We want to know how strongly a silicon crystal rejects a gold-like metal, and the plan is to measure how much metal the crystal takes up from a melt at several temperatures. The dissolved fraction is a product, $x_s = K x_l$. Here $x_l$ is the metal fraction of the melt, and the partition coefficient $K$ is the share that the crystal accepts. On cooling, $x_l$ rises and $K$ falls. Before booking furnace time, we calculated both rates for a model with an ideal melt and a solvent that melts at $T_A = 1686$ K.

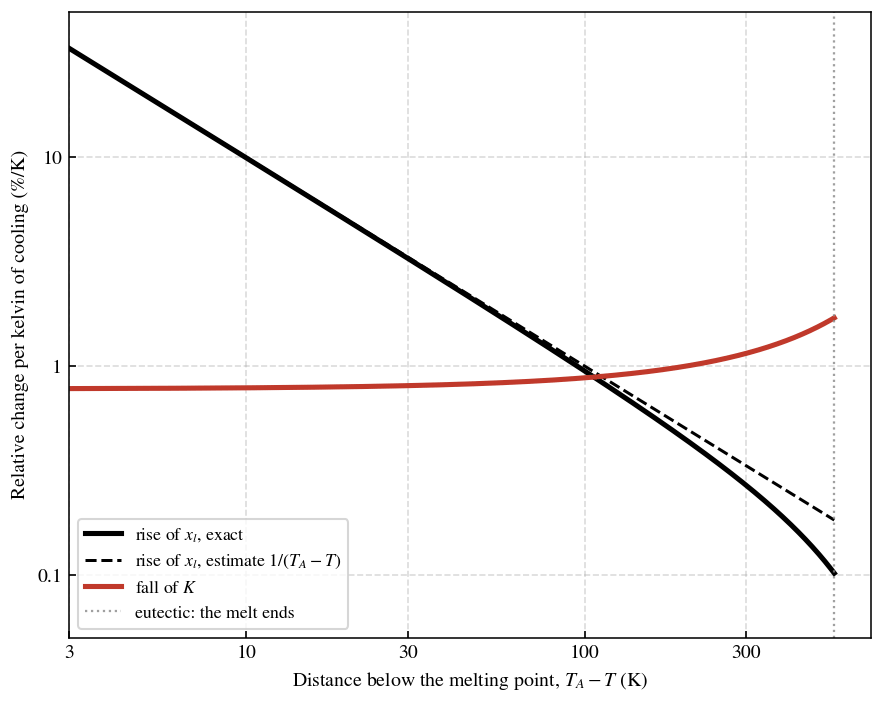

The black solid curve pushes $x_s$ up on cooling and the red one pulls it down, so the net change per kelvin is black minus red. This difference sorts the temperature axis into three ranges.

**No runs within 30 K of the melting point.** At 10 K below $T_A$, black stands more than ten times higher than red. A thermometer error of 1 K would shift $x_s$ by about 9%, nearly all of it through the melt. The black curve also lies on the dashed line $1/(T_A-T)$, which contains no property of the metal, and of silicon only the melting point. It says only that $x_l$ starts from zero and grows in proportion to the cooling. Analysing the melt as well would give $K$ itself, but hardly its temperature dependence: at 0.8 %/K, $K$ falls by only about 15% between 10 and 30 K below $T_A$. A wider span, further down, serves better.

**Run 1: the amount, at the crossing.** Read off where the solid black and red curves meet, and set the furnace to that distance below $T_A$. The two effects cancel there, and $x_s$ has its maximum. Even 10 K to either side, the gap between the curves is only about 0.1 %/K, so a furnace error of that size changes $x_s$ by less than 1%. This is the best place to fix the absolute solubility, and for the same reason a poor place to learn how it depends on temperature. Add one sample 50 K hotter and one 50 K colder. Both should contain less metal; if one contains more, the real maximum lies towards that side.

**Run 2: the temperature dependence, at 250 and 350 K below $T_A$.** Midway, at 300 K, red reads about 1.15 %/K and black about 0.27 %/K. Over the 100 K between the samples, this gives

- $K$ falls by a factor $e^{1.15} \approx 3.2$,
- $x_l$ rises by a factor $e^{0.27} \approx 1.3$,
- $x_s$ falls by a factor $e^{1.15-0.27} = e^{0.88} \approx 2.4$.

Must we analyse the melt as well as the crystal? Suppose each crystal concentration is known to 5%. The logarithm of their ratio is then uncertain by about $0.05\sqrt{2} \approx 0.07$. Ignoring the melt would cost 0.27, four times as much, and would make the heat of solution inferred from the slope $0.27/1.15 \approx 23\%$ too small. So yes: measure $x_l$ in both samples and work with $K = x_s/x_l$.

Closer to the dotted line the melt matters less: where the curves end, black is only about 6% of red. But the crystal there holds nearly 60 times less metal than at the maximum, which makes the analysis much harder. Correcting for the melt at 300 K is the better bargain.

**What the result will decide.** In the model, the red curve is $\Delta H/(k_B T^2)$, where $\Delta H$ is the heat absorbed when a metal atom moves from melt to crystal. Real gold and silicon atoms attract each other in the melt, which the model leaves out; their true eutectic, near 636 K, lies about 500 K below the one drawn. The furnace settings above are therefore starting values.

To test for this, add a third sample at 450 K below $T_A$ and plot $\ln K$ against $1/T$. A straight line would support a single effective heat over this range, though it would not prove the melt ideal. A clear bend would mean that one constant heat is not enough. Either the attraction in the melt or a $\Delta H$ that varies with temperature could cause it, and the next step would then be to measure the metal's activity in the melt separately.